# The infrared bound and the breaking of a continuous symmetry

## The model and the meaning of order

**Lecturer:** Take the periodic hypercubic lattice $\Lambda=(\mathbb Z/L\mathbb Z)^d$, with unit spacing, even side $L\ge4$ and $V=L^d$ sites. Each site carries a classical unit vector $\mathbf S_x$ with $N\ge2$ components, integrated with the uniform probability measure $d\mathbf S_x$ on the sphere. The energy is

$$H=-J\sum_{\langle xy\rangle}\mathbf S_x\cdot\mathbf S_y=\frac J2\,B(S,S)-JdV,\qquad J>0, \tag{1}$$

where, for any two vector fields on the lattice,

$$B(f,g)=\sum_{\langle xy\rangle}(\mathbf f_x-\mathbf f_y)\cdot(\mathbf g_x-\mathbf g_y).$$

Each of the $dV$ nearest-neighbour bonds is counted once, and the second form of (1) follows from $|\mathbf S_x-\mathbf S_y|^2=2(1-\mathbf S_x\cdot\mathbf S_y)$. Angle brackets denote the canonical average at a temperature $T>0$, and $K=J/k_BT$. I claim that for $d\ge3$ the rotation symmetry is spontaneously broken below a temperature that we can calculate.

**Student:** But $H$ is unchanged when all spins are rotated together, so $\langle\mathbf S_x\rangle=0$ at every temperature. What is left to prove?

**Lecturer:** The magnetisation per site, $\mathbf M=V^{-1}\sum_x\mathbf S_x$, can have a random direction and still keep a nonzero length. Define

$$m_L^2=\langle|\mathbf M|^2\rangle,\qquad m^2=\liminf_{L\to\infty}m_L^2,$$

with $L$ running through even values and $m\ge0$. Long-range order means $m>0$, and $T_c$ is the supremum of the temperatures at which it holds. We first prove long-range order and then deduce a spontaneous magnetisation from it.

## The sum rule

**Lecturer:** For wave vectors with components $k_i\in(-\pi,\pi]$ that are multiples of $2\pi/L$, put

$$\hat S^a(k)=V^{-1/2}\sum_x e^{-ik\cdot x}S_x^a,\qquad G(k)=\langle|\hat S^a(k)|^2\rangle .$$

Rotation symmetry makes $G$ the same for every component $a$, and $m_L^2=NG(0)/V$. Parseval's theorem gives $\sum_{k,a}|\hat S^a(k)|^2=\sum_x|\mathbf S_x|^2=V$. Average this, divide by $V$ and separate the term $k=0$:

$$m_L^2+\frac NV\sum_{k\ne0}G(k)=1. \tag{2}$$

**Student:** That identity cannot force order. The modes with $k\ne0$ might carry all the weight.

**Lecturer:** So we need a ceiling on what each of them can carry. The ceiling is the infrared bound,

$$G(k)\le\frac{k_BT}{J\,\varepsilon(k)},\qquad \varepsilon(k)=2\sum_{i=1}^d(1-\cos k_i),\qquad k\ne0. \tag{3}$$

**Student:** The right side is what equipartition would give if (1) were a quadratic energy of unconstrained variables. Your constraint $|\mathbf S_x|=1$ couples the modes, so you cannot use equipartition.

**Lecturer:** I shall derive (3) with the constraint in place. Attach an arbitrary vector $\mathbf h_x\in\mathbb R^N$ to each site and define

$$Z(h)=\int\prod_x d\mathbf S_x\,\exp\!\Big[-\frac K2\,B(S+h,S+h)\Big].$$

Up to a constant factor, $Z(0)$ is the partition function. The central step is Gaussian domination:

$$Z(h)\le Z(0)\quad\text{for every field }h. \tag{4}$$

**Student:** Why not shift the integration variables and get equality?

**Lecturer:** A shift moves each sphere off itself, so it changes the measure. A constant $h$ does give equality, because it cancels from every bond. For the other fields we use reflections.

## Reflection positivity

**Lecturer:** Let $\theta$ replace the coordinate $x_1$ by $1-x_1$ modulo $L$. It exchanges the half $\Lambda_+$, where $1\le x_1\le L/2$, with the remaining half $\Lambda_-$. The halves meet at two planes through bond midpoints. Every bond $c$ cut by these planes joins a site $x_c\in\Lambda_+$ to its mirror image $\theta x_c$. Translating the planes and changing the axis gives such a reflection for any bond we wish to cut.

**Student:** The cut bonds still couple the halves, so the integral does not factorise.

**Lecturer:** It factorises under one further integral. The Fourier transform of a Gaussian gives, for $\mathbf u,\mathbf v\in\mathbb R^N$,

$$e^{-K|\mathbf u-\mathbf v|^2/2}=\int\frac{d^Nq}{(2\pi K)^{N/2}}\,e^{-K^{-1}|\mathbf q|^2/2}\,e^{i\mathbf q\cdot\mathbf u}\,e^{-i\mathbf q\cdot\mathbf v}. \tag{5}$$

Apply this to each cut bond, with $\mathbf u$ and $\mathbf v$ the values of $\mathbf S+\mathbf h$ at its ends in $\Lambda_+$ and $\Lambda_-$. Let $d\nu(q)$ be the product of the Gaussian probability measures of all the $\mathbf q_c$. For a field $g$ on $\Lambda_+$ define

$$A_g(q)=\int\prod_{x\in\Lambda_+}d\mathbf S_x\,\exp\!\Big[-\frac K2B_+(S+g,S+g)+i\sum_c\mathbf q_c\cdot(\mathbf S_{x_c}+\mathbf g_{x_c})\Big],$$

where $B_+$ is the part of $B$ from bonds inside $\Lambda_+$.

The integral over $\Lambda_+$ is then $A_g$ with $\mathbf g_x=\mathbf h_x$. In the integral over $\Lambda_-$, relabel each site by its mirror image. The result has the same form, with the field $\mathbf g'_x=\mathbf h_{\theta x}$ and the opposite sign of the phase, so it is the complex conjugate of $A_{g'}$. The integrands are bounded and the measures are finite, so Fubini's theorem permits the change of order:

$$Z(h)=\int d\nu(q)\,A_g(q)\,\overline{A_{g'}(q)}. \tag{6}$$

**Student:** What is positive here? You have introduced complex phases.

**Lecturer:** When the two halves are mirror images, the integrand is a squared modulus. For instance, set $h=0$ and insert a bounded real function $F$ of the spins in $\Lambda_+$, together with its mirror image $\theta F$. The same steps give $\langle F\,\theta F\rangle\ge0$, and this property is reflection positivity.

Equation (6) is an inner product, so the Cauchy–Schwarz inequality applies:

$$Z(h)^2\le\int d\nu\,|A_g|^2\int d\nu\,|A_{g'}|^2=Z(h^+)\,Z(h^-). \tag{7}$$

Here $h^+$ equals $h$ on $\Lambda_+$ and is continued to $\Lambda_-$ by reflection, while $h^-$ equals $h$ on $\Lambda_-$ and is continued to $\Lambda_+$ by reflection. The last equality is (6) applied to these two symmetric fields.

**Student:** That went through very easily. Where did your premises enter?

**Lecturer:** The sign $J>0$ makes (5) an integral against a positive measure. Even $L$ and periodic boundaries give two congruent halves. Equal couplings and equal spin measures make the two half-integrals the same functional. Nearest-neighbour coupling ensures that each cut bond joins a site to its own image.

## Gaussian domination

**Student:** Inequality (7) compares $h$ with two other nonzero fields. It does not compare $h$ with zero.

**Lecturer:** Apply it to a field that maximises $Z$.

**Student:** The fields form an unbounded set. Why should a maximiser exist?

**Lecturer:** Adding a constant to $h$ leaves $Z$ unchanged, so fix $\mathbf h=0$ at one site. Every bond factor is at most 1. Since $|\mathbf S_x-\mathbf S_y|\le2$, a bond with $|\mathbf h_x-\mathbf h_y|=\rho>2$ has a factor of at most $e^{-K(\rho-2)^2/2}$. The lattice is finite and connected, so if the largest $|\mathbf h_x|$ tends to infinity, the largest bond difference does too, and $Z(h)\to0$. The positive continuous function $Z$ therefore attains its maximum $Z_{\max}$.

Let $D(h)$ count the bonds with $\mathbf h_x\ne\mathbf h_y$, and choose a maximiser with the smallest $D$. Suppose that $D(h)>0$, and take a reflection that cuts one of those bonds. By (7),

$$Z_{\max}^2\le Z(h^+)\,Z(h^-).$$

Neither factor exceeds $Z_{\max}$, so both $h^+$ and $h^-$ are maximisers.

**Student:** But reflecting might duplicate the rougher half and increase $D$.

**Lecturer:** It might for one of them. Write $D(h)=D_++D_-+D_{\rm cut}$, counting the unequal bonds inside each half and across the cut. A symmetric field has equal values at the two ends of every cut bond. Hence $D(h^\pm)$ is twice $D_\pm$, and

$$\tfrac12\big[D(h^+)+D(h^-)\big]=D(h)-D_{\rm cut}<D(h).$$

At least one of the two new maximisers has a smaller count than $h$, which contradicts our choice. Thus $D(h)=0$, the chosen maximiser is constant, and $Z_{\max}=Z(0)$. This proves (4).

## The infrared bound

**Student:** That is a statement about partition functions, and (3) concerns a correlation function.

**Lecturer:** Two derivatives connect them. Replace $h$ by $\lambda h$ with real $\lambda$, and use the bilinearity of $B$:

$$\frac{Z(\lambda h)}{Z(0)}=e^{-K\lambda^2B(h,h)/2}\,\big\langle e^{-K\lambda B(S,h)}\big\rangle\le1.$$

The spins are bounded, so we may expand inside the average. The odd powers of $\lambda$ vanish by the symmetry $S\to-S$, which leaves

$$\frac{Z(\lambda h)}{Z(0)}=1+\frac{\lambda^2}{2}\Big[K^2\langle B(S,h)^2\rangle-K\,B(h,h)\Big]+O(\lambda^4).$$

A positive bracket would violate (4) at small $\lambda$. Therefore

$$\langle B(S,h)^2\rangle\le\frac{B(h,h)}{K}. \tag{8}$$

**Student:** You expanded. Haven't you assumed small fluctuations, and hence a low temperature?

**Lecturer:** The expansion is in the auxiliary parameter $\lambda$, which we send to zero at fixed $K$ and $L$. The average in (8) is the full canonical average, at any temperature.

To choose $h$, first sum by parts on the periodic lattice, with $e_i$ the unit lattice vectors:

$$B(f,h)=\sum_x\mathbf f_x\cdot(-\Delta\mathbf h)_x,\qquad(-\Delta\mathbf h)_x=\sum_{i=1}^d\big(2\mathbf h_x-\mathbf h_{x+e_i}-\mathbf h_{x-e_i}\big).$$

By the addition theorems, $\cos(k\cdot x)$ and $\sin(k\cdot x)$ are eigenfunctions of $-\Delta$ with eigenvalue $\varepsilon(k)$. Let component $a$ of $\mathbf h_x$ be first the cosine and then the sine, with the other components zero. Then (8) gives

$$\varepsilon(k)^2\Big\langle\Big(\sum_xS_x^a\cos k\cdot x\Big)^2\Big\rangle\le\frac{\varepsilon(k)}K\sum_x\cos^2k\cdot x,$$

$$\varepsilon(k)^2\Big\langle\Big(\sum_xS_x^a\sin k\cdot x\Big)^2\Big\rangle\le\frac{\varepsilon(k)}K\sum_x\sin^2k\cdot x.$$

The two squares on the left add up to $V|\hat S^a(k)|^2$, and the two sums on the right add up to $V$. Thus $\varepsilon(k)^2G(k)\le\varepsilon(k)/K$. For $k\ne0$ we may divide by $\varepsilon(k)^2$, and we obtain (3). At $k=0$ the inequality reads $0\le0$, so it places no ceiling on the uniform mode.

## The infinite lattice

**Lecturer:** Insert (3) into the sum rule (2):

$$m_L^2\ge1-\frac{Nk_BT}{J}\,W_d(L),\qquad W_d(L)=\frac1V\sum_{k\ne0}\frac1{\varepsilon(k)}. \tag{9}$$

**Student:** So far nothing has depended on the dimension. And you cannot simply replace that sum by an integral, because the summand is unbounded near $k=0$.

**Lecturer:** Both points are settled by one estimate. From $2(1-\cos k_i)=4\sin^2(k_i/2)$ and $|k_i|\le\pi$ we have

$$\frac{4|k|^2}{\pi^2}\le\varepsilon(k)\le|k|^2.$$

Write $k=2\pi n/L$ and group the integer vectors $n$ into shells with $\max_i|n_i|=r$. A shell has at most $(2r+1)^d-(2r-1)^d\le2d\,(3r)^{d-1}$ points, and on it $\varepsilon\ge(4r/L)^2$. For $d\ge3$, the wave vectors in a small cube $\max_i|k_i|\le\delta$ therefore contribute to $W_d(L)$ at most

$$\frac{3^{d-1}d}{8}\,L^{2-d}\sum_{1\le r\le\delta L/2\pi}r^{d-3}\le\frac{3^{d-1}d}{8}\Big(\frac{\delta}{2\pi}\Big)^{d-2}.$$

This tends to zero with $\delta$, uniformly in $L$. The integral of $1/\varepsilon$ over the cube also vanishes as $\delta^{d-2}$. Outside the cube the summand is bounded and continuous, so its Riemann sums converge. Taking $L\to\infty$ and then $\delta\to0$ gives

$$W_d(L)\to W_d=\int_{[-\pi,\pi]^d}\frac{d^dk}{(2\pi)^d}\,\frac1{\varepsilon(k)}<\infty\qquad(d\ge3).$$

Inequality (9) now becomes

$$m^2\ge1-\frac{NW_d\,k_BT}{J}=1-\frac T{T_*},\qquad\frac{k_BT_*}{J}=\frac1{NW_d}. \tag{10}$$

There is long-range order at every $T<T_*$, and so

$$\frac{k_BT_c}{J}\ge\frac1{NW_d}. \tag{11}$$

**Student:** And in one or two dimensions?

**Lecturer:** The infrared bound (3) still holds. However, $\varepsilon\le|k|^2$ shows that the integral then diverges at the origin, so $W_d(L)\to\infty$. The right side of (9) becomes negative at any fixed $T>0$, and no order follows from it.

## From long-range order to broken symmetry

**Student:** You promised a spontaneous magnetisation, and $m^2$ is the average of a rotation-invariant quantity.

**Lecturer:** Add a term $-bVM^1$ to $H$, where $M^1$ is the first component of $\mathbf M$ and $b>0$ is a field in energy units. Write $\langle\cdot\rangle_b$ for the new average. The spontaneous magnetisation is

$$M_s=\lim_{b\downarrow0}\,\liminf_{L\to\infty}\,\langle M^1\rangle_b .$$

Suppose that $m>0$, and choose $0<\mu<m$ and an angle $0<\gamma<\pi/2$. Since $|\mathbf M|\le1$, the zero-field probability $P$ satisfies $m_L^2\le\mu^2+P(|\mathbf M|>\mu)$. For all sufficiently large $L$, then, $P(|\mathbf M|>\mu)\ge(m^2-\mu^2)/2$.

By rotation invariance, the direction of $\mathbf M$ is uniformly distributed at each nonzero length. It lies within the angle $\gamma$ of the first axis with a probability $w(\gamma)>0$ that does not depend on $L$. Consequently

$$P(M^1>\mu\cos\gamma)\ge p,\qquad p=\tfrac12\,w(\gamma)\,(m^2-\mu^2)>0.$$

**Student:** That probability could be tiny.

**Lecturer:** It is independent of the volume, whereas the field rewards these configurations by a factor exponential in the volume. Define, with the zero-field average,

$$\psi(b)=\ln\big\langle e^{bVM^1/k_BT}\big\rangle\ge\frac{bV\mu\cos\gamma}{k_BT}+\ln p .$$

We have $\psi(0)=0$ and $\psi'(b)=V\langle M^1\rangle_b/k_BT$. The second derivative is a variance, so $\psi$ is convex. It follows that $\langle M^1\rangle_b$ is nondecreasing in $b$, so the limit defining $M_s$ exists, and that $\psi'(b)\ge\psi(b)/b$. Hence

$$\langle M^1\rangle_b\ge\mu\cos\gamma+\frac{k_BT\ln p}{bV}.$$

Let $L\to\infty$, which removes the last term, and then let $b\downarrow0$. Finally let $\mu\to m$ and $\gamma\to0$. Together with (10), this gives

$$M_s\ge m\ge\sqrt{1-T/T_*}\qquad(T<T_*,\ d\ge3). \tag{12}$$

The magnetisation survives the removal of the field, so the continuous symmetry is broken.

## The meaning of the threshold

**Student:** Is $T_*$ itself a transition temperature, or just the point where your estimate runs out?

**Lecturer:** For unit spins we have proved $T_c\ge T_*$, and (10) gives no information above $T_*$. But $T_*$ is the transition temperature of the mean spherical model with the same normalisation. In that model the spins range over $\mathbb R^N$ with the weight

$$\exp\Big\{-\frac K2\Big[B(S,S)+s\sum_x|\mathbf S_x|^2\Big]\Big\},$$

and $s>0$ is fixed by $\langle|\mathbf S_x|^2\rangle=1$. Equipartition now applies and gives $G(k)=1/[K(\varepsilon(k)+s)]$. The constraint reads

$$1=\frac N{KsV}+\frac N{KV}\sum_{k\ne0}\frac1{\varepsilon(k)+s},$$

and its first term is $m_L^2$.

At fixed $s$ and infinite volume, the second term is a function that decreases from $T/T_*$ to zero as $s$ runs from zero to infinity. For $T>T_*$ it equals 1 at a positive $s$, and the first term vanishes in the limit. For $T<T_*$ the second term is at most $NW_d(L)/K$, which tends to $T/T_*<1$. The first term must supply the remainder, so $s$ is of order $1/V$, and the second term tends to $T/T_*$. The spherical model thus has $m^2=1-T/T_*$ below $T_*$ and $m=0$ above it, and it satisfies (11) with equality.

## The simple-cubic Heisenberg model

**Student:** Then give me a number for $d=3$ and $N=3$. You still have a singular triple integral to evaluate.

**Lecturer:** Write $1/\varepsilon=\int_0^\infty e^{-t\varepsilon}\,dt$. The integrand is positive, so we may exchange the integrations, and the three wave-vector integrals factorise. Each of them is

$$\int_{-\pi}^{\pi}\frac{dk_i}{2\pi}\,e^{-2t(1-\cos k_i)}=e^{-2t}I_0(2t),$$

where $I_0$ is the modified Bessel function of order zero. Therefore

$$W_3=\int_0^\infty\big[e^{-2t}I_0(2t)\big]^3\,dt,$$

and numerical integration gives $W_3\approx$ 0.25273. By (11), the classical Heisenberg model with the energy (1) on the simple-cubic lattice has $k_BT_c/J\ge1/(3W_3)\approx$ 1.3189.

At the temperature $k_BT/J=$ 1, inequality (10) gives $m^2\ge$ 0.2418. By (12), the spontaneous magnetisation per site at that temperature is at least 0.4917 of its saturation value.

Inequalities (10) and (12) give such bounds on $m^2$ and $M_s$ at every temperature below $T_*$, and the figure shows them against $T/T_*$, with our example ($d=3$, $N=3$, $k_BT/J=$ 1) marked at $T/T_*=$ 0.758. Both bounds tend to 1 as $T\to0$ and vanish at $T_*$, the one on $m^2$ linearly and the one on $M_s$ as a square root. The true values for unit spins lie on or above the respective curves.

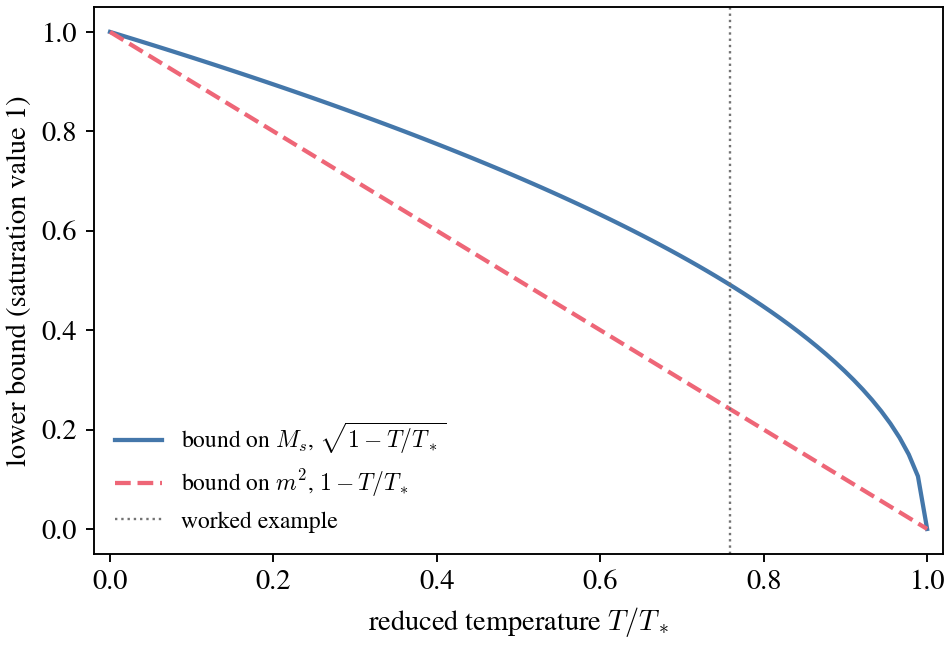

